## Appendix: Inferring facet angle, facet rate and height amplification from a micromasked hillock

### Problem

Oxide precipitates in Si(100) act as masks in an aqueous solution of 5 wt% tetramethylammonium hydroxide (TMAH). Each precipitate has a flat, square underside of edge length $L=2w$, with $L$ = 100 nm and a standard error of 2 nm. A pyramidal hillock forms beneath it. Four equivalent precipitates are etched for different times and sectioned through the centre, perpendicular to a mask edge. The readings below, like all data in this appendix, are made for the exercise and rounded to whole nanometres.

| Time $t_i$ (s) | Floor depth $d_i$ (nm) | Undercut $s_i$ (nm) | Facet run $r_i$ (nm) |
|---:|---:|---:|---:|
| 20 | 211 | 10 | 143 |
| 40 | 412 | 18 | 296 |
| 60 | 629 | 29 | 435 |
| 80 | 830 | 37 | 589 |

The depth $d$ is measured from the mask underside down to the open floor. The undercut $s$ is the horizontal distance from the mask edge inward to the line where the facet meets the underside. The run $r$ is the horizontal distance from that line to the foot of the facet. The standard errors, rounding included, are 5 nm for each $d_i$, 1 nm for each $s_i$ and 5 nm for each $r_i$. All errors are independent, and the times are at first taken as free of error.

A fifth precipitate is etched for 180 s. Its hillock has a bare apex, which stands 1831 nm above the floor with a standard error of 5 nm.

Find the facet inclination $A$, the facet etch rate $R_f$, the time at which undercut completes and the hillock height at that time, each with its standard error. Decide whether that height is the greatest one the hillock reaches.

### Premises and kinematics

Time starts when the etch front reaches the plane of the mask underside. This plane is $z=0$, with $z$ pointing out of the wafer, and $x$ is measured from the mask centre. The following premises define the model:

- The floor and the facets etch at constant rates $R_{100}$ and $R_f$, each measured along the surface normal.
- Four equivalent facets, inclined at $A$ to the floor with $0<A<\pi/2$, have horizontal traces parallel to the mask edges. The edges between them remain stable.
- The mask is inert, stays at $z=0$ while silicon supports it, and leaves when its support vanishes.
- The hillock is isolated from its neighbours.

The facet on the side $x>0$ has the outward normal $(\sin A,\cos A)$ and starts at the mask edge $(w,0)$. After a time $t$ it has moved a distance $R_ft$ against this normal, so it lies on

$$x\sin A+z\cos A=w\sin A-R_ft .$$

Setting $z=0$ gives the half-width of the silicon that still touches the mask,

$$a(t)=w-ut,\qquad u=\frac{R_f}{\sin A}.$$

The undercut is therefore $s=ut$. The floor is at $z=-R_{100}t$, so $d=R_{100}t$. Between the underside and the floor the facet descends by $d$, and its run is

$$r=d\cot A=pt,\qquad p=R_{100}\cot A .$$

All four facets reach the centre line together when $a=0$. Undercut thus completes at

$$t_u=\frac{w}{u}=\frac{w\sin A}{R_f}.$$

Until then the top of the silicon remains at $z=0$ and the hillock height is $h=R_{100}t$. At release it is

$$H=R_{100}t_u=w\,\frac{R_{100}}{u}=w\sin A\,\frac{R_{100}}{R_f}.$$

The height amplification is defined here relative to the half-width: $G=H/w=R_{100}/u$.

After release the apex is the point $x=0$ of the facet planes, at $z=(w\sin A-R_ft)/\cos A$. Adding the floor depth gives

$$h(t)=w\tan A+\left(R_{100}-\frac{R_f}{\cos A}\right)t
=\frac{R_{100}}{p}\,\bigl[w+(p-u)t\bigr],\qquad t\ge t_u ,$$

as long as $h$ is positive. At $t=t_u$ the bracket equals $pw/u$, and the expression joins continuously to $H$. Its slope is

$$\frac{dh}{dt}=R_{100}\left(1-\frac{u}{p}\right).$$

The sign of $p-u$ thus decides what follows release. If $p\le u$, which is the same as $R_f\ge R_{100}\cos A$, the height does not rise further and $H$ is the greatest height. If $p>u$, a pyramid with stable edges continues to grow, and $H$ is the greatest height of the masked stage.

### Inversion of the section data

The three readings follow three lines through the origin with slopes $R_{100}$, $u$ and $p$. For readings $y_i$ with equal standard errors $\sigma_y$, the least-squares slope $m$ makes $\sum_i(y_i-mt_i)^2$ a minimum. Setting the derivative with respect to $m$ to zero gives

$$m=\frac{\sum_i t_iy_i}{\sum_i t_i^2}.$$

Each reading enters with the weight $t_i/\sum_jt_j^2$. Since the errors are independent,

$$\sigma_m^2=\sigma_y^2\,\frac{\sum_i t_i^2}{\left(\sum_j t_j^2\right)^2}=\frac{\sigma_y^2}{\sum_i t_i^2}.$$

The data give:

| Slope | Value (nm/s) | Standard error (nm/s) |
|---|---:|---:|
| $R_{100}$, from $d_i$ | 10.40 | 0.046 |
| $u$, from $s_i$ | 0.468 | 0.0091 |
| $p$, from $r_i$ | 7.327 | 0.046 |

The squared residuals, each divided by its variance, add up to 6.1. With twelve readings and three fitted slopes there are nine degrees of freedom. For Gaussian errors the expected sum is 9 and its standard deviation is $\sqrt{18}$. The observed sum lies within one standard deviation of the expected value, so the three lines are compatible with the stated errors.

The model parameters follow from

$$A=\arctan\frac{R_{100}}{p},\qquad R_f=u\sin A=\frac{uR_{100}}{\sqrt{R_{100}^2+p^2}}.$$

The inferred inclination is $A$ = 54.8°, and the inferred facet rate is $R_f$ = 0.383 nm/s.

### Errors of the angle and the facet rate

The partial derivatives of the angle are

$$\frac{\partial A}{\partial R_{100}}=\frac{p}{R_{100}^2+p^2},\qquad
\frac{\partial A}{\partial p}=-\frac{R_{100}}{R_{100}^2+p^2}.$$

The slopes $R_{100}$ and $p$ come from independent readings, so to first order in the errors

$$\sigma_A=\frac{\sqrt{p^2\sigma_{R_{100}}^2+R_{100}^2\sigma_p^2}}{R_{100}^2+p^2}.$$

This gives 0.21°. In the formula $\sigma_A$ is in radians.

The angle can be compared with crystal planes. In a cubic crystal the angle between (100) and (111) is $\arccos(1/\sqrt3)$ = 54.7°. The inferred angle differs from it by 0.53 standard errors and is consistent with {111} facets. Facets of the type {110} inclined at 45° would differ from the inferred angle by 48 standard errors, so the data reject them.

For the facet rate, the logarithm of $R_f=u\sin A$ gives

$$\frac{dR_f}{R_f}=\frac{du}{u}+\cot A\,dA .$$

The errors of $u$ and $A$ are independent, because $A$ contains no undercut reading. Hence

$$\left(\frac{\sigma_{R_f}}{R_f}\right)^2=\left(\frac{\sigma_u}{u}\right)^2+\cot^2\!A\;\sigma_A^2 ,$$

and the standard error of $R_f$ is 0.0075 nm/s.

### Release time, amplification and release height

The half-width is $w=L/2$ = 50 nm, with standard error $\sigma_w=\sigma_L/2$. The estimated release time is $t_u=w/u$ = 107 s. It is later than all four section times, as the use of $s=ut$ requires. The amplification is $G$ = 22.2, and the height at release is $H$ = 1110 nm.

The first-order errors of these quotients are

$$\left(\frac{\sigma_{t_u}}{t_u}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\left(\frac{\sigma_u}{u}\right)^2,\qquad
\left(\frac{\sigma_G}{G}\right)^2=\left(\frac{\sigma_{R_{100}}}{R_{100}}\right)^2+\left(\frac{\sigma_u}{u}\right)^2,$$

$$\left(\frac{\sigma_H}{H}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\left(\frac{\sigma_{R_{100}}}{R_{100}}\right)^2+\left(\frac{\sigma_u}{u}\right)^2 .$$

They amount to 3.0 s for $t_u$, 0.44 for $G$ and 31 nm for $H$. The mask width contributes 50% of the variance of $H$, the undercut slope 48% and the floor rate 2.4%. A better depth reading would therefore improve $H$ less than a better reading of either small length.

The formula $H=w\sin A\,R_{100}/R_f$ contains the angle, but the error of the angle drops out. Its logarithmic differential is

$$\frac{dH}{H}=\frac{dw}{w}+\frac{dR_{100}}{R_{100}}+\cot A\,dA-\frac{dR_f}{R_f},$$

and inserting $dR_f/R_f=du/u+\cot A\,dA$ cancels both angular terms. If $A$, $R_f$ and $R_{100}$ were wrongly treated as independent, the relative variance of $H$ would be too large by $2\cot^2\!A\,\sigma_A^2$. The standard error of $H$ would then change from 31.4 nm to 31.6 nm.

### Is the release height the greatest height?

The fitted slopes give $p-u$ = 6.86 nm/s, which is positive. With stable edges the pyramid must therefore grow after release, at a rate $dh/dt$ = 9.74 nm/s. The fifth precipitate tests this prediction, since its reading has not entered the fit.

At the late time $t$ = 180 s the model predicts $h$ = 1824 nm. The derivatives needed for its error are

$$\frac{\partial h}{\partial w}=\frac{R_{100}}{p},\quad
\frac{\partial h}{\partial R_{100}}=\frac{h}{R_{100}},\quad
\frac{\partial h}{\partial u}=-\frac{R_{100}t}{p},\quad
\frac{\partial h}{\partial p}=\frac{R_{100}(ut-w)}{p^2}.$$

Multiplying each derivative by the standard error of its variable and adding the squares gives a standard error of 8.5 nm for the prediction. The measured height differs from the prediction by 7.1 nm, or 0.72 combined standard errors. The reading is consistent with stable edges after release.

Suppose instead that the bare apex were attacked so fast that it descended at least as quickly as the floor. The height could then not exceed $H$ after release. The measured height exceeds the inferred $H$ by 23 combined standard errors, which rejects this alternative. For these data $H$ is the greatest height under the mask, and the hillock later surpasses it.

Time $t$ is varied in the plot of the hillock height $h$, with the half-width $w$ = 50 nm and the fitted slopes $R_{100}$, $u$ and $p$ held fixed. The height follows the floor depth until release at $t_u$ = 107 s and then rises slightly more slowly. The fifth precipitate, which did not enter the fit, lies close to the predicted line and far above $H$.

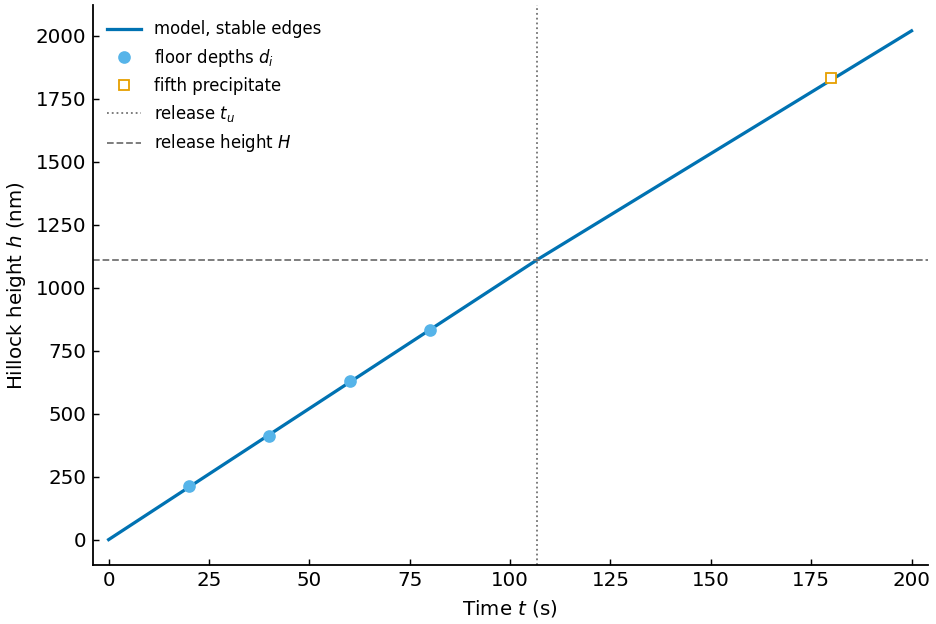

The later height is predicted with a smaller standard error than $H$, although it is larger. The reason lies in the time at which each height is evaluated. At a fixed time after release, an error $dw$ changes the height by $(R_{100}/p)\,dw$. At release it also shifts the moment of evaluation, and the change is $(R_{100}/u)\,dw$, larger by the factor $p/u$ = 15.6.

### Common errors of clock and length scale

Errors shared by all readings do not average out. Let etching start a time $\delta$ after the clock in every run, so that the true elapsed times are $t_i-\delta$. For a true slope $m_0$, readings free of other errors are $y_i=m_0(t_i-\delta)$, and the fit returns

$$m=m_0\,q,\qquad q=1-\delta\,\frac{\sum_i t_i}{\sum_i t_i^2}.$$

All three slopes carry the same factor $q$. The ratios $R_{100}/p$ and $R_{100}/u$ are unchanged, and so are $A$, $G$ and $H$. The true facet rate is the fitted one divided by $q$, and the true elapsed time to release is the fitted $t_u$ multiplied by $q$. For a trial offset $\delta$ = 1 s, the true $R_f$ would be 1.7% above the fitted value.

The predicted late height does depend on the offset. The fit replaces the true growth term, proportional to $t-\delta$, by one proportional to $qt$. The prediction minus the true height is

$$\Delta h=\frac{R_{100}}{q}\left(1-\frac{u}{p}\right)\delta\left(1-t\,\frac{\sum_i t_i}{\sum_i t_i^2}\right),$$

where $R_{100}$, $u$ and $p$ are the fitted slopes. For the trial offset $\Delta h$ = −20 nm. This exceeds the combined standard error of 9.8 nm, so the close agreement with the predicted height relies on the clock. The finding that the hillock surpasses $H$ does not, because neither the measured height nor the inferred $H$ contains $\delta$.

A common length-scale error multiplies $w$, $d_i$, $s_i$ and $r_i$ by one factor $1+\eta$. The three slopes acquire the same factor. It cancels in $A$, $G$ and $t_u$, while $R_f$ and $H$ are multiplied by $1+\eta$. The amplification $G=R_{100}/u$ is thus unaffected by either common error.

### Inferred parameters

| Quantity | Value | Standard error |
|---|---:|---:|
| Facet inclination $A$ | 54.8° | 0.21° |
| Facet rate $R_f$ | 0.383 nm/s | 0.0075 nm/s |
| Release time $t_u$ | 107 s | 3.0 s |
| Amplification $G=H/w$ | 22.2 | 0.44 |
| Release height $H$ | 1110 nm | 31 nm |

The standard errors in this table contain the independent reading errors and the error of the mask width, without common clock or scale errors.